# Intrinsic atomic orbitals, the occupied space and the valence virtuals

## The statement

**Lecturer:** Take a closed-shell determinant with $N$ orthonormal, doubly occupied orbitals $|i\rangle$, expanded in a large basis that spans a space $\mathcal L$ of finite dimension $n$. Take also a minimal basis of $M$ orthonormal atomic functions $|\rho\rangle$ spanning a space $\mathcal M$, with $N<M\le n$. Let $P$ and $Q$ be the orthogonal projectors on $\mathcal L$ and $\mathcal M$, and let $O=\sum_i|i\rangle\langle i|$ project on the occupied space $\mathcal O$. The virtual space is the orthogonal complement of $\mathcal O$ in $\mathcal L$, with orthonormal basis $|a\rangle$. As an operator, $1$ is the identity on $\mathcal L$ or a unit matrix.

Send each occupied orbital into the minimal space and back: $|d_j\rangle=PQ|j\rangle$. These depolarised orbitals span a space $\mathcal D$, with orthonormal basis $|j'\rangle$ and orthogonal projector $O'$. The intrinsic atomic orbitals (IAOs), before orthonormalisation, are

$$|A_\rho\rangle=XP|\rho\rangle,\qquad X=OO'+(1-O)(1-O').$$

**Student:** Orbitals on different atoms overlap. Haven't you lost generality by making the $|\rho\rangle$ orthonormal?

**Lecturer:** Linearly independent functions become orthonormal when combined with the inverse square root of their overlap matrix. That leaves $Q$ unchanged and, because $|A_\rho\rangle$ is linear in $|\rho\rangle$, also the span of the IAOs. Now define

$$G_{\rho\sigma}=\langle\rho|P|\sigma\rangle,\quad T_{i\rho}=\langle i|\rho\rangle,\quad U_{a\rho}=\langle a|\rho\rangle,\quad S_{ij}=\langle i|d_j\rangle.$$

We shall use three premises.

1. **Independence:** $G$ is non-singular, so the $M$ functions $P|\rho\rangle$ are linearly independent.
2. **Overlap:** $S$ is non-singular. Equivalently, there are $N$ functions $|j'\rangle$ and the matrix $\langle i|j'\rangle$ is non-singular, since an invertible matrix then connects the $|j'\rangle$ with the $|d_j\rangle$.
3. **Nesting:** $\mathcal M$ lies inside $\mathcal L$. This gives $G=1$ and implies independence.

**Claim A.** Under independence and overlap, the IAOs span a space of dimension $M$ that contains $\mathcal O$. The orthogonal complement of $\mathcal O$ in that span, of dimension $M-N$, is called the valence virtual space $\mathcal V$.

**Claim B.** Under overlap and nesting, $\mathcal V$ is spanned by the left singular vectors of $U$ that belong to its $M-N$ largest singular values.

**Student:** Your overlap premise involves auxiliary orbitals. What does it demand of the occupied orbitals themselves?

**Lecturer:** Since $P|i\rangle=|i\rangle$, we have $S_{ij}=\langle i|Q|j\rangle$, that is, $S=TT^\dagger$. The premise therefore says that $T$ has rank $N$: no non-zero occupied function is orthogonal to the whole minimal space.

## First route: kernels and dimensions

**Student:** An occupied orbital can have a part outside the minimal space. How can $M$ functions made from the minimal basis recover that part?

**Lecturer:** Through $X$, which contains $O$. Let $\mathcal W$ be the span of the $P|\rho\rangle$; by independence its dimension is $M$. Each depolarised orbital lies in it, because

$$|d_j\rangle=\sum_\rho P|\rho\rangle\,(T^\dagger)_{\rho j}.$$

By the overlap premise the $|d_j\rangle$ are independent, so $\mathcal D$ has dimension $N$. Split

$$\mathcal W=\mathcal D\oplus\mathcal E,$$

where $\mathcal E$ is the orthogonal complement of $\mathcal D$ in $\mathcal W$, of dimension $M-N$. The span of the IAOs is $X\mathcal W$, so we apply $X$ to each part.

On $\mathcal D$ the projector $O'$ acts as the identity and the second term of $X$ vanishes:

$$X|d_j\rangle=O|d_j\rangle=\sum_i|i\rangle S_{ij}.$$

The left side also equals $\sum_\rho|A_\rho\rangle(T^\dagger)_{\rho j}$. Multiplying by $S^{-1}$ gives

$$|i\rangle=\sum_\rho|A_\rho\rangle\,(T^\dagger S^{-1})_{\rho i}.$$

Every occupied orbital is thus a combination of IAOs with no remainder.

**Student:** That gives containment, but not the size. Projectors annihilate vectors, so some IAOs might be dependent.

**Lecturer:** For $|e\rangle$ in $\mathcal E$ we have $O'|e\rangle=0$, so

$$X|e\rangle=(1-O)|e\rangle,$$

which is virtual. Suppose it vanishes. Then $|e\rangle=\sum_i y_i|i\rangle$ is occupied. It is also orthogonal to every $|d_j\rangle$, so $\sum_i y_i^*S_{ij}=0$ for all $j$. Since $S$ is non-singular, all $y_i$ vanish. Hence $X$ has no kernel on $\mathcal E$, and its image there has dimension $M-N$. That image is orthogonal to $\mathcal O$, so

$$X\mathcal W=\mathcal O\oplus\mathcal V,\qquad \mathcal V=(1-O)\mathcal E,$$

with total dimension $N+(M-N)=M$. This proves Claim A.

**Student:** No singular value has appeared yet. Why should $U$ single out this particular virtual subspace?

**Lecturer:** Now add nesting. Then $\mathcal W=\mathcal M$ and $|d_j\rangle=Q|j\rangle$. For any $|x\rangle$ in $\mathcal M$,

$$\langle d_j|x\rangle=\langle j|Q|x\rangle=\langle j|x\rangle.$$

So $\mathcal E$ consists of the minimal-basis combinations that are orthogonal to all occupied orbitals. Their coefficient vectors form the kernel of $T$. On these functions $1-O$ acts as the identity, so $\mathcal V=\mathcal E$.

The occupied and virtual orbitals together resolve $P$, which gives $T^\dagger T+U^\dagger U=G$. Under nesting this becomes

$$U^\dagger U=1-T^\dagger T.$$

The matrix $T^\dagger T$ is zero on the kernel of $T$ and positive definite on the orthogonal complement of that kernel. Therefore $U$ has the singular value 1 with multiplicity $M-N$, and its other singular values are smaller. The right singular vectors for the value 1 represent the functions $|e\rangle$ of $\mathcal E$. The corresponding left singular vectors represent $(1-O)|e\rangle=|e\rangle$, and these span $\mathcal V$. This proves Claim B.

## Second route: principal angles

**Student:** A count of dimensions doesn't tell me how close the IAOs come to linear dependence, or how far the leading singular values stand from the rest. Can you get the result without that count?

**Lecturer:** Start again from the definitions and bring $X$ to block form. The singular value decomposition of the $N\times N$ matrix $\langle i|j'\rangle$ supplies orthonormal bases $|u_k\rangle$ of $\mathcal O$ and $|v_k\rangle$ of $\mathcal D$ with

$$\langle u_k|v_l\rangle=c_k\delta_{kl}.$$

The overlap premise gives $c_k>0$, and the Cauchy–Schwarz inequality gives $c_k\le1$. Write $c_k=\cos\theta_k$ and $s_k=\sin\theta_k$, with principal angles $0\le\theta_k<\pi/2$. For each $k$ with $s_k>0$ define

$$|w_k\rangle=\frac{|v_k\rangle-c_k|u_k\rangle}{s_k}.$$

Then $\langle u_l|w_k\rangle=0$ for every $l$, so $|w_k\rangle$ is virtual, and

$$\langle w_k|w_l\rangle=\frac{(1-2c_k^2+c_k^2)\,\delta_{kl}}{s_ks_l}=\delta_{kl}.$$

The planes spanned by the pairs $|u_k\rangle,|w_k\rangle$ are therefore mutually orthogonal. Each contains one vector $|v_k\rangle=c_k|u_k\rangle+s_k|w_k\rangle$, so both projectors map each plane into itself. In the ordered basis $|u_k\rangle,|w_k\rangle$, with the index dropped,

$$O=\begin{pmatrix}1&0\\0&0\end{pmatrix},\qquad O'=\begin{pmatrix}c^2&cs\\cs&s^2\end{pmatrix}.$$

The two terms of $X$ add up to

$$X=\begin{pmatrix}c^2&cs\\0&0\end{pmatrix}+\begin{pmatrix}0&0\\-cs&c^2\end{pmatrix}=c\begin{pmatrix}c&s\\-s&c\end{pmatrix}.$$

In each plane $X$ is $c_k$ times the rotation that turns $|v_k\rangle$ into $|u_k\rangle$:

$$X|v_k\rangle=c_k|u_k\rangle.$$

**Student:** You divided by $s_k$, and your planes need not fill $\mathcal L$. What happens in the other directions?

**Lecturer:** If $s_k=0$, then $|v_k\rangle=|u_k\rangle$, both projectors leave that vector unchanged, and so does $X$. On the remainder of $\mathcal L$, orthogonal to all $|u_k\rangle$ and $|w_k\rangle$, both projectors vanish and $X$ is again the identity. Thus every eigenvalue of $X^\dagger X$ is a $c_k^2$ or 1, and $X$ is invertible.

Let $c_{\min}$ be the smallest $c_k$ and $g_{\min}$ the smallest eigenvalue of $G$. For any coefficients $x_\rho$,

$$\Big\|\sum_\rho x_\rho|A_\rho\rangle\Big\|^2\ge c_{\min}^2\,x^\dagger Gx\ge c_{\min}^2\,g_{\min}\sum_\rho|x_\rho|^2.$$

The eigenvalues of the IAO overlap matrix are therefore at least $c_{\min}^2g_{\min}$, which is positive by our two premises, and the IAOs are $M$ independent functions. Each $|v_k\rangle$ is a combination of the $PQ|j\rangle$ and hence of the $P|\rho\rangle$. So $|u_k\rangle=X|v_k\rangle/c_k$ is a combination of IAOs. The $|u_k\rangle$ span $\mathcal O$, which proves Claim A a second time.

**Student:** You decomposed $\langle i|j'\rangle$, whereas Claim B concerns $U$. Those are different matrices.

**Lecturer:** Under nesting one decomposition yields the other. The $|v_k\rangle$ then lie in $\mathcal M$, and we complete them to an orthonormal basis of $\mathcal M$ with $M-N$ functions $|e_\mu\rangle$. Since $Q|u_k\rangle$ lies in $\mathcal D$,

$$\langle e_\mu|u_k\rangle=\langle e_\mu|Q|u_k\rangle=0.$$

Being orthogonal to $|u_k\rangle$ and $|v_k\rangle$, each $|e_\mu\rangle$ is orthogonal to $|w_k\rangle$ too. It lies in the remainder, where $X|e_\mu\rangle=|e_\mu\rangle$. The IAO span thus has the orthonormal basis $|u_k\rangle,|e_\mu\rangle$, and the $|e_\mu\rangle$ span $\mathcal V$.

The matrix $U$ represents the map $1-O$ from $\mathcal M$ to the virtual space. In our bases,

$$(1-O)|e_\mu\rangle=|e_\mu\rangle,\qquad (1-O)|v_k\rangle=s_k|w_k\rangle,$$

where the last expression means zero if $s_k=0$. An orthonormal basis is sent to multiples of orthonormal vectors, so this is a singular value decomposition of $U$. Its non-zero singular values are 1, occurring $M-N$ times, and the non-zero $s_k$. This proves Claim B again. The gap below the leading group is $1-s_{\max}$, where $s_{\max}=\sqrt{1-c_{\min}^2}<1$.

**Student:** Then I could skip $X$, keep the leading singular vectors, and project the minimal basis on them and on the occupied space. Would I get different orbitals?

**Lecturer:** Let $V$ project on those $M-N$ leading left singular vectors, and define your functions, the quasi-atomic orbitals, as $(O+V)|\rho\rangle$. Under nesting $V=\sum_\mu|e_\mu\rangle\langle e_\mu|$. Then $O+V$ sends $|v_k\rangle$ to $c_k|u_k\rangle$ and $|e_\mu\rangle$ to itself, as $X$ does. The two operators agree on a basis of $\mathcal M$, so

$$|A_\rho\rangle=(O+V)|\rho\rangle.$$

The two sets coincide function by function.

Containment also fixes the electron count. For orthonormalised IAOs $|\bar A_\rho\rangle$, the populations $2\langle\bar A_\rho|O|\bar A_\rho\rangle$ sum to $2\,\mathrm{tr}\,O=2N$. The populations of the nested minimal functions themselves sum to $2\,\mathrm{tr}(QO)=2\sum_kc_k^2$, which falls short by $2\sum_ks_k^2$.

## The antibonding orbitals of a tetrahedral hydride

**Student:** Nothing in either proof mentions a bond. Why would the valence virtuals be antibonding?

**Lecturer:** That requires a Hamiltonian, so take a tetrahedral model of the process gases methane and silane. For CH₄, the carbon 1s, 2s and 2p functions and four hydrogen 1s functions give $M=9$, and ten electrons give $N=5$. For SiH₄, adding 3s and 3p gives $M=13$, with $N=9$. In both cases $M-N=4$. Assume that the core orbitals are uncoupled minimal-basis functions, so that they have $s_k=0$ and drop out.

The central valence s function has symmetry $a_1$ and the p functions have $t_2$. The hydrogen functions combine into one $a_1$ function and one $t_2$ set. Form the large basis by adding one extra $a_1$ function and one extra $t_2$ set, so that nesting holds. The model Fock matrix splits into one $a_1$ block and three identical $t_2$ blocks. In the orthonormal order (central function, hydrogen combination, extra function), take each block as

$$F=\begin{pmatrix}\varepsilon&-\beta&0\\-\beta&\varepsilon_H&-\gamma\\0&-\gamma&\varepsilon_f\end{pmatrix}.$$

All parameters are assumed, and the results belong to the model. We set $\varepsilon$ to −14 eV for $a_1$ and −6 eV for $t_2$, $\varepsilon_H$ to −6 eV, $\varepsilon_f$ to 4 eV, $\beta$ to 10 eV and $\gamma$ to 4 eV.

Call the eigenvalues of a block $\lambda_0<\lambda_1<\lambda_2$, and occupy the lowest. The first and third rows of the eigenvalue equation give the normalised occupied orbital

$$u=(\xi,\eta,s)\propto\left(\frac{\beta}{\varepsilon-\lambda_0},\ 1,\ \frac{\gamma}{\varepsilon_f-\lambda_0}\right).$$

Since $\lambda_0$ lies below the diagonal elements, all three components can be taken positive. With $c=\sqrt{\xi^2+\eta^2}$, the normalised depolarised orbital and the valence virtual are

$$v=\frac{(\xi,\eta,0)}{c},\qquad e=\frac{(\eta,-\xi,0)}{c}.$$

The coupling between the central atom and the hydrogens contributes $-2\beta\xi\eta$ to the energy of $u$. The energy of $e$ is

$$\varepsilon_e=\langle e|F|e\rangle=\frac{\varepsilon\eta^2+\varepsilon_H\xi^2+2\beta\xi\eta}{c^2}.$$

Its two coefficients have opposite signs and the same coupling raises its energy, which is what we mean by antibonding.

| Quantity | $a_1$ | $t_2$ |
|---|---|---|
| $\lambda_0$ (eV) | -20.98 | -16.40 |
| $c$ | 0.9958 | 0.9902 |
| $s$ | 0.0912 | 0.140 |
| Central coefficient of $e$ | 0.572 | 0.721 |
| Hydrogen coefficient of $e$ | −0.820 | −0.693 |
| $\varepsilon_e$ (eV) | 0.77 | 3.99 |
| $\lambda_1$ (eV) | -1.23 | 1.39 |
| $\lambda_2$ (eV) | 6.21 | 7.01 |

The eight singular values of $U$ are 1 four times, 0.140 three times and 0.0912 once. The leading four select one $a_1$ and three $t_2$ antibonding orbitals. The minimal functions hold 7.866 of the eight valence electrons, and the orthonormalised IAOs hold all eight.

**Student:** Why not simply take the lower virtual eigenvector of each block?

**Lecturer:** Because $e$ is a mixture of both virtual eigenvectors. If $p$ is its weight in the lower one, then $\varepsilon_e=p\lambda_1+(1-p)\lambda_2$, so

$$p=\frac{\lambda_2-\varepsilon_e}{\lambda_2-\lambda_1}.$$

This is 0.73 for $a_1$ and 0.54 for $t_2$. In neither block does the lower virtual eigenvector lie in $\mathcal V$.

## What each route assumes

**Student:** The Fock matrix appeared in the example but in neither proof. What do the proofs rest on?

**Lecturer:** Both use finite dimensions, orthogonal projectors and occupied orbitals lying in $\mathcal L$. Neither uses the Hartree–Fock equations, so both hold for any $N$ orthonormal orbitals that satisfy the premises.

The first route uses independence to fix the dimension of $\mathcal W$. It uses overlap to fix the dimension of $\mathcal D$, to invert $S$ and to exclude a kernel on $\mathcal E$. It needs no orthonormal basis of $\mathcal D$, and it delivers the expansion coefficients $T^\dagger S^{-1}$.

The second route needs orthonormal bases of $\mathcal O$ and $\mathcal D$ and the singular value decomposition. Overlap enters as $c_{\min}>0$ and independence as $g_{\min}>0$. It delivers the bound $c_{\min}^2g_{\min}$ and, with nesting, the gap $1-s_{\max}$. Both routes bring in nesting after Claim A is complete.

**Student:** Could a better proof of Claim A dispense with independence or overlap?

**Lecturer:** Each is necessary. If $G$ is singular, some non-trivial combination of the $P|\rho\rangle$ vanishes, and so does the same combination of IAOs. If $S$ is singular, some non-zero occupied $|u\rangle$ is orthogonal to $\mathcal M$. Then $\langle u|d_j\rangle=\langle u|Q|j\rangle=0$, so $\langle u|X=\langle u|O'=0$. That occupied function is orthogonal to every IAO and cannot lie in their span.

**Student:** And nesting? Claim A survives without it, so I would expect Claim B to survive too.

**Lecturer:** The $t_2$ block gives a counterexample. Keep $\mathcal L$ and $u$, but tilt the minimal hydrogen function out of $\mathcal L$, leaving an assumed weight $g$ of 0.8 inside. Then $K=PQP=\mathrm{diag}(1,g,0)$. Independence and overlap still hold, since $G=\mathrm{diag}(1,g)$ and $S=\xi^2+g\eta^2$. With the same vectors $v$ and $e$ as before,

$$K_{vv}=\frac{\xi^2+g\eta^2}{c^2},\quad K_{ee}=\frac{\eta^2+g\xi^2}{c^2},\quad K_{ev}=\frac{(1-g)\xi\eta}{c^2}.$$

The virtual plane is spanned by $e$ and $w=(v-cu)/s$, and $Kw=sKv$. The depolarised orbital is now $Ku=cKv$, so $\mathcal E$ is spanned by $K_{vv}e-K_{ev}v$. Applying $1-O$ gives the IAO valence virtual, proportional to $K_{vv}e-sK_{ev}w$. Its angle from $e$ towards $w$ obeys

$$\tan\varphi_{\rm IAO}=-\frac{sK_{ev}}{K_{vv}}.$$

The leading left singular vector of $U$ is the leading eigenvector of $UU^\dagger$, which is $K$ restricted to the virtual plane. In the basis $e,w$,

$$UU^\dagger=\begin{pmatrix}K_{ee}&sK_{ev}\\sK_{ev}&s^2K_{vv}\end{pmatrix},\qquad \tan2\varphi_{\rm SVD}=\frac{2sK_{ev}}{K_{ee}-s^2K_{vv}}.$$

Here $K_{ee}>s^2K_{vv}$, so the leading eigenvector has $|\varphi_{\rm SVD}|<\pi/4$. The angles are −0.89° for the IAO construction and 0.90° for the singular vector. Both constructions keep the occupied orbital, but they choose different valence virtuals.

The two angles have opposite signs and meet only at $g=1$, where nesting is restored and both constructions give $e$. The plot follows them as the weight $g$ varies in the $t_2$ block, with the occupied orbital $u$ held fixed, so that $s$ stays at 0.140. The further the minimal hydrogen function tilts out of $\mathcal L$, the further the two valence virtuals turn apart.

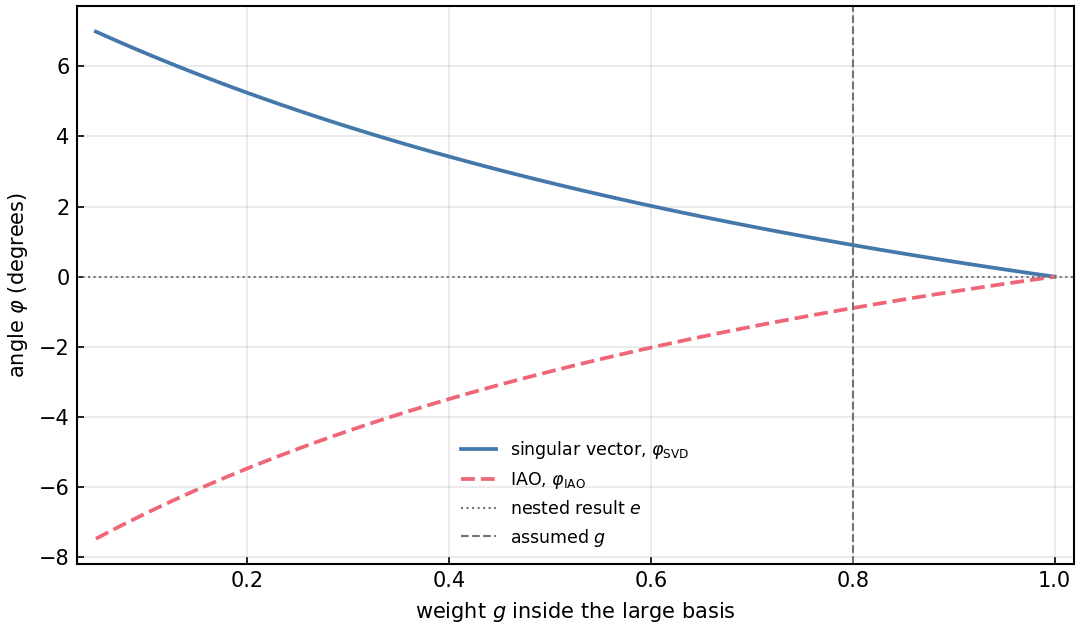

**Student:** Then how do I make them agree when my minimal basis is not nested?

**Lecturer:** Replace each $|\rho\rangle$ by $\sum_\sigma P|\sigma\rangle(G^{-1/2})_{\sigma\rho}$, which independence permits. The new functions are orthonormal and lie in $\mathcal L$. The matrix $T$ becomes $TG^{-1/2}$ and keeps its rank, so the overlap premise is preserved. With these functions in both constructions, the intrinsic and quasi-atomic orbitals coincide, and they span the $N$ occupied orbitals together with the $M-N$ valence virtuals of singular value 1.